# Normal-ordered Hamiltonian relative to a determinant, with a two-site donor model

## 1. Model, conventions and result

Two tunnel-coupled donor sites in a doped semiconductor, each with one orbital, serve as the model system. With two electrons they form the half-filled Hubbard dimer

$$H=-t\sum_{\sigma}\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U\sum_{x=1,2}n_{x\uparrow}n_{x\downarrow},\qquad t,U>0 .$$

The site energy is the zero of energy. The given ratio is $U/t=$ 5, and the tunnel amplitude is assumed to be $t=$ 2 meV. The goal is to split the energy of such a system into the energy of one determinant and a remainder that describes correlation. The split is derived first for a general Hamiltonian and then applied to the dimer.

Take a finite orthonormal set of spin orbitals with operators $a_p^\dagger, a_p$. Write $[A,B]=AB-BA$ and $[A,B]_+=AB+BA$, so that

$$[a_p,a_q^\dagger]_+=\delta_{pq},\qquad [a_p,a_q]_+=[a_p^\dagger,a_q^\dagger]_+=0 .$$

The general Hamiltonian is

$$H=\sum_{pq}h_{pq}a_p^\dagger a_q+\frac14\sum_{pqrs}\langle pq\|rs\rangle a_p^\dagger a_q^\dagger a_s a_r ,$$

with $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$. These integrals change sign when $p,q$ or $r,s$ are exchanged.

The reference $|\Phi\rangle$ is a normalised determinant of $N$ electrons. Indices $i,j$ denote its occupied orbitals, and $n_p$ is 1 for an occupied orbital and 0 for an empty one.

**Normal order.** Some operators annihilate the reference: $a_p$ for empty $p$, and $a_p^\dagger$ for occupied $p$. Call them quasi-annihilators, and call their adjoints quasi-creators. Braces $\{\dots\}$ mean that all quasi-creators are moved to the left of all quasi-annihilators, with a factor $-1$ for each exchange of neighbours and with no other terms. Two consequences follow.

- Exchanging two neighbours inside the braces changes the sign.
- A non-empty ordered string has $\langle\Phi|\{\dots\}|\Phi\rangle=0$. Either a quasi-annihilator stands at the right and gives zero on $|\Phi\rangle$, or a quasi-creator stands at the left and gives zero on $\langle\Phi|$.

For a pair $a_p^\dagger a_q$ with $p$ empty, the quasi-creator $a_p^\dagger$ already stands at the left, so the braces change nothing. With $p$ occupied, $\{a_p^\dagger a_q\}=-a_qa_p^\dagger=a_p^\dagger a_q-\delta_{pq}$. Both cases read

$$a_p^\dagger a_q=\{a_p^\dagger a_q\}+n_p\delta_{pq}. \tag{1}$$

**Result.**

$$H=E_{\rm ref}+\sum_{pq}f_{pq}\{a_p^\dagger a_q\}+\frac14\sum_{pqrs}\langle pq\|rs\rangle\{a_p^\dagger a_q^\dagger a_sa_r\}, \tag{2}$$

$$E_{\rm ref}=\sum_i h_{ii}+\frac12\sum_{ij}\langle ij\|ij\rangle,\qquad f_{pq}=h_{pq}+\sum_i\langle pi\|qi\rangle . \tag{3}$$

Define $H_N=H-E_{\rm ref}$. This is a constant shift, so $H$ and $H_N$ share their eigenstates. In the sector with the electron number $N$ of the reference, the lowest eigenvalue of $H_N$ is $E_0^{(N)}-E_{\rm ref}$. When $|\Phi\rangle$ is the Hartree–Fock determinant chosen as reference, this difference is by definition the correlation energy $E_{\rm corr}$.

## 2. First derivation: contractions

Wick's theorem applies to products of operators that are each a quasi-creator or a quasi-annihilator and whose anticommutators are numbers. It states that such a product equals its normal-ordered form plus the sum of all normal-ordered forms with one or more pairs contracted. The contraction of a pair $AB$ is the number $AB-\{AB\}$. A contracted pair is first brought together, with a factor $-1$ for each operator passed.

**Contractions that occur.** By (1), the contraction of $a_p^\dagger$ with an $a_q$ to its right is $n_p\delta_{pq}$. Two creation operators anticommute to zero, so their reordering leaves no number and their contraction vanishes. The same holds for two annihilation operators. In $H$ every $a^\dagger$ stands to the left of every $a$, so the contractions $n_p\delta_{pq}$ are all that is needed.

**One-electron part.** Equation (1) gives

$$\sum_{pq}h_{pq}a_p^\dagger a_q=\sum_{pq}h_{pq}\{a_p^\dagger a_q\}+\sum_i h_{ii}. \tag{4}$$

**Two-electron string.** In $a_p^\dagger a_q^\dagger a_sa_r$ there are four single contractions.

- $a_p^\dagger$ with $a_r$: two operators lie between them, so the sign is $+$.
- $a_p^\dagger$ with $a_s$: one operator lies between them, so the sign is $-$.
- $a_q^\dagger$ with $a_s$: they are neighbours, so the sign is $+$.
- $a_q^\dagger$ with $a_r$: one operator lies between them, so the sign is $-$.

Two double contractions remain. The pairs $(p,r)$ and $(q,s)$ are nested and give $+$; the pairs $(p,s)$ and $(q,r)$ cross and give $-$. Hence

$$\begin{aligned}
a_p^\dagger a_q^\dagger a_sa_r={}&\{a_p^\dagger a_q^\dagger a_sa_r\}
+n_p\delta_{pr}\{a_q^\dagger a_s\}-n_p\delta_{ps}\{a_q^\dagger a_r\}\\
&+n_q\delta_{qs}\{a_p^\dagger a_r\}-n_q\delta_{qr}\{a_p^\dagger a_s\}
+n_pn_q\left(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}\right).
\end{aligned}\tag{5}$$

**Sum of the single contractions.** Multiply (5) by $\frac14\langle pq\|rs\rangle$ and sum. The four single contractions give, in order,

$$\frac14\sum_i\left[\sum_{qs}\langle iq\|is\rangle\{a_q^\dagger a_s\}-\sum_{qr}\langle iq\|ri\rangle\{a_q^\dagger a_r\}+\sum_{pr}\langle pi\|ri\rangle\{a_p^\dagger a_r\}-\sum_{ps}\langle pi\|is\rangle\{a_p^\dagger a_s\}\right].$$

Antisymmetry gives $\langle iq\|is\rangle=\langle qi\|si\rangle$, $-\langle iq\|ri\rangle=\langle qi\|ri\rangle$ and $-\langle pi\|is\rangle=\langle pi\|si\rangle$. After renaming the summation indices, all four terms are equal. The factor 4 cancels the prefactor, and the sum is

$$\sum_{pq}\sum_i\langle pi\|qi\rangle\{a_p^\dagger a_q\}. \tag{6}$$

**Sum of the double contractions.**

$$\frac14\sum_{ij}\left(\langle ij\|ij\rangle-\langle ij\|ji\rangle\right)=\frac12\sum_{ij}\langle ij\|ij\rangle. \tag{7}$$

Adding (4), (6), (7) and the uncontracted string gives (2) with the coefficients (3).

## 3. Second derivation: brackets with creation operators

This route does not expand the four-operator string. It starts from a trial operator with an unknown number $E$ and unknown coefficients $F_{pq}$,

$$K=E+\sum_{pq}F_{pq}\{a_p^\dagger a_q\}+\frac14\sum_{pqrs}\langle pq\|rs\rangle\{a_p^\dagger a_q^\dagger a_sa_r\},$$

and determines them by requiring $D=H-K$ to vanish.

**Step 1: brackets of $H$.** Moving $a_q^\dagger$ through the strings of $H$ gives

$$[a_r^\dagger a_s,a_q^\dagger]=\delta_{sq}a_r^\dagger,\qquad
[a_r^\dagger a_s^\dagger a_ua_v,a_q^\dagger]=\delta_{vq}a_r^\dagger a_s^\dagger a_u-\delta_{uq}a_r^\dagger a_s^\dagger a_v .$$

The two terms of the second bracket contribute equally after summation with $\frac14\langle rs\|vu\rangle$, because exchanging $u$ and $v$ changes the sign of the integral. Therefore

$$[H,a_q^\dagger]=\sum_r h_{rq}a_r^\dagger+\frac12\sum_{rsu}\langle rs\|qu\rangle a_r^\dagger a_s^\dagger a_u .$$

Next use $[a_p,a_r^\dagger a_s^\dagger a_u]_+=\delta_{pr}a_s^\dagger a_u-\delta_{ps}a_r^\dagger a_u$. Its two terms are again equal after summation, so

$$\left[a_p,[H,a_q^\dagger]\right]_+=h_{pq}+\sum_{su}\langle ps\|qu\rangle a_s^\dagger a_u . \tag{8}$$

**Step 2: brackets of $K$.** The brackets used in step 1 delete one factor from a string, multiply by its anticommutator with the outside operator, and attach a sign fixed by the position of the deleted factor. The same rule holds for strings in braces. To prove it, exchange two neighbours inside the braces: both sides of the rule change sign. It is therefore enough to check a string that is already in normal order. There the braces on the left side can be dropped. They can also be dropped on the right side, because an ordered string stays ordered when a factor is deleted. What remains is the rule for plain products.

Repeating step 1 with braces gives

$$\left[a_p,[K,a_q^\dagger]\right]_+=F_{pq}+\sum_{su}\langle ps\|qu\rangle\{a_s^\dagger a_u\}. \tag{9}$$

**Step 3: the coefficients $F_{pq}$.** Subtract (9) from (8) and insert (1):

$$\left[a_p,[D,a_q^\dagger]\right]_+=h_{pq}+\sum_i\langle pi\|qi\rangle-F_{pq}. \tag{10}$$

If $D=0$, the left side is zero, which forces $F_{pq}=f_{pq}$ as in (3). Make this choice from here on.

**Step 4: $D$ is a number.** Let $Z_q=[D,a_q^\dagger]$. By (10), $Z_q$ anticommutes with every $a_p$. Both $H$ and $K$ conserve the electron number, so $Z_q$ raises it by one. No state has fewer electrons than the empty state $|{\rm vac}\rangle$, hence $\langle{\rm vac}|Z_q=0$, and

$$\langle{\rm vac}|a_{p_1}\cdots a_{p_k}Z_q=(-1)^k\langle{\rm vac}|Z_qa_{p_1}\cdots a_{p_k}=0 .$$

The bras $\langle{\rm vac}|a_{p_1}\cdots a_{p_k}$ span the dual of the whole Fock space, so $Z_q=0$. Thus $D$ commutes with every $a_q^\dagger$. Number conservation also gives $D|{\rm vac}\rangle=d\,|{\rm vac}\rangle$ with a number $d$. Every basis state is a product of creation operators acting on $|{\rm vac}\rangle$, and $D$ can be moved through that product. Hence $D=d$ on the whole space.

**Step 5: the constant $E$.** Ordered strings have zero expectation value in $|\Phi\rangle$, so $d=\langle\Phi|H|\Phi\rangle-E$. The choice $E=\langle\Phi|H|\Phi\rangle$ makes $D=0$.

The expectation value follows from overlaps. The one-electron part gives $\sum_ih_{ii}$. For the two-electron part, $\langle\Phi|a_p^\dagger a_q^\dagger a_sa_r|\Phi\rangle$ is the overlap of $a_qa_p|\Phi\rangle$ with $a_sa_r|\Phi\rangle$. It is non-zero when the same two distinct occupied orbitals are removed on both sides. It equals $+1$ for $p=r,\ q=s$ and $-1$ for $p=s,\ q=r$. Hence

$$E=\sum_ih_{ii}+\frac14\sum_{ij}\left(\langle ij\|ij\rangle-\langle ij\|ji\rangle\right)=E_{\rm ref},$$

which completes the second derivation of (2) and (3).

## 4. What each route assumes

**Shared premises.** Both routes assume a finite orthonormal spin-orbital basis, fermion anticommutators, at most two-electron terms in $H$, and a single determinant in which each basis orbital is either occupied or empty. Neither route uses the Hartree–Fock condition, so $f_{pq}$ may couple occupied and empty orbitals. Neither expands in the interaction strength.

**First route.** It assumes Wick's theorem for the reference determinant. It treats each string separately and makes no use of number conservation.

**Second route.** It assumes that $H$ conserves the electron number and that creation operators acting on the empty state generate the Fock space. In place of Wick's theorem it uses the deletion rule proved in step 2 and the pair formula (1).

**Reading the spectrum.** The identification of the lowest eigenvalue with $E_{\rm corr}$ needs three further premises: $H$ is Hermitian, the electron number is fixed at $N$, and the reference is the chosen Hartree–Fock determinant.

## 5. Application to the dimer

**Orbitals.** Let $a_{g\sigma}=(c_{1\sigma}+c_{2\sigma})/\sqrt2$ and $a_{u\sigma}=(c_{1\sigma}-c_{2\sigma})/\sqrt2$. Define

$$N_\sigma=a_{g\sigma}^\dagger a_{g\sigma}+a_{u\sigma}^\dagger a_{u\sigma},\qquad X_\sigma=a_{g\sigma}^\dagger a_{u\sigma}+a_{u\sigma}^\dagger a_{g\sigma}.$$

Then $n_{1\sigma}=(N_\sigma+X_\sigma)/2$ and $n_{2\sigma}=(N_\sigma-X_\sigma)/2$, so

$$H=t\sum_\sigma\left(a_{u\sigma}^\dagger a_{u\sigma}-a_{g\sigma}^\dagger a_{g\sigma}\right)+\frac U2\left(N_\uparrow N_\downarrow+X_\uparrow X_\downarrow\right). \tag{11}$$

**Coefficients.** The reference has $g\uparrow$ and $g\downarrow$ occupied. From (11), $\langle g{\uparrow}\,g{\downarrow}\|g{\uparrow}\,g{\downarrow}\rangle=\langle u{\uparrow}\,g{\downarrow}\|u{\uparrow}\,g{\downarrow}\rangle=U/2$, and integrals between equal spins vanish. Equation (3) gives

$$E_{\rm ref}=-2t+\frac U2,\qquad f_{gg}=-t+\frac U2,\qquad f_{uu}=t+\frac U2,\qquad f_{gu}=0 .$$

The last equation shows that the determinant satisfies the Hartree–Fock condition. The correlation energy below refers to this closed-shell determinant.

**Normal-ordered form.** Operators of opposite spin anticommute, so the ordered four-operator strings factor into ordered pairs:

$$H_N=\sum_\sigma\left(f_{uu}a_{u\sigma}^\dagger a_{u\sigma}-f_{gg}a_{g\sigma}a_{g\sigma}^\dagger\right)+\frac U2\left(\{N_\uparrow\}\{N_\downarrow\}+X_\uparrow X_\downarrow\right),$$

with $\{N_\sigma\}=a_{u\sigma}^\dagger a_{u\sigma}-a_{g\sigma}a_{g\sigma}^\dagger$.

**Two-electron sector.** $H_N$ couples $|\Phi\rangle$ to the determinant with both electrons in $u$. In the latter, each spin contributes $f_{uu}-f_{gg}=2t$ and $\{N_\sigma\}=0$. The block and its lower eigenvalue are

$$\begin{pmatrix}0&U/2\\U/2&4t\end{pmatrix},\qquad E_{\rm corr}=2t-\sqrt{4t^2+\frac{U^2}{4}} .$$

By (11), the other four two-electron states have $H$ eigenvalues $0,0,0,U$. The block gives the total energy $E_0^{(2)}=E_{\rm ref}+E_{\rm corr}=U/2-\sqrt{4t^2+U^2/4}$, which is negative and hence the lowest of the sector.

For the model parameters, $E_{\rm ref}=$ 1 meV, $E_{\rm corr}=$ −2.40 meV and $E_0^{(2)}=$ −1.40 meV.

**Why the electron number must be fixed.** Equation (11) gives the lowest energy for each electron number:

| Electrons | Lowest eigenvalue of $H$ | $H$ (meV) | $H_N$ (meV) |
|---|---|---|---|
| 0 | $0$ | 0 | −1 |
| 1 | $-t$ | −2 | −3 |
| 2 | $U/2-\sqrt{4t^2+U^2/4}$ | −1.40 | −2.40 |
| 3 | $U-t$ | 8 | 7 |
| 4 | $2U$ | 20 | 19 |

The two-electron energy lies below $-t$ when $U/2+t<\sqrt{4t^2+U^2/4}$. Squaring both positive sides gives $Ut<3t^2$, that is, $U<3t$. The given ratio exceeds 3, so the lowest eigenvalue of $H_N$ over all electron numbers belongs to one electron. The correlation energy is the lowest eigenvalue in the two-electron sector.

The lowest eigenvalue of $H_N$, in units of $t$, is plotted against $U/t$ for one and for two electrons. The two-electron curve is $E_{\rm corr}$; it is the lower one up to the crossing at $U=3t$, and beyond it the one-electron curve lies below.

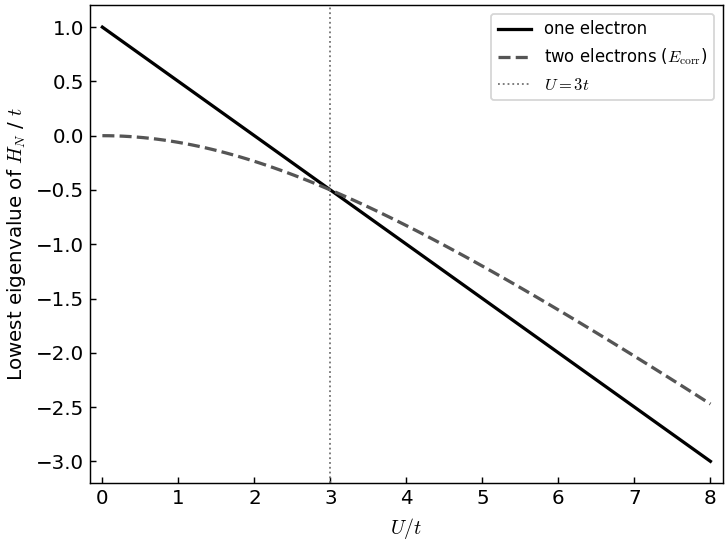

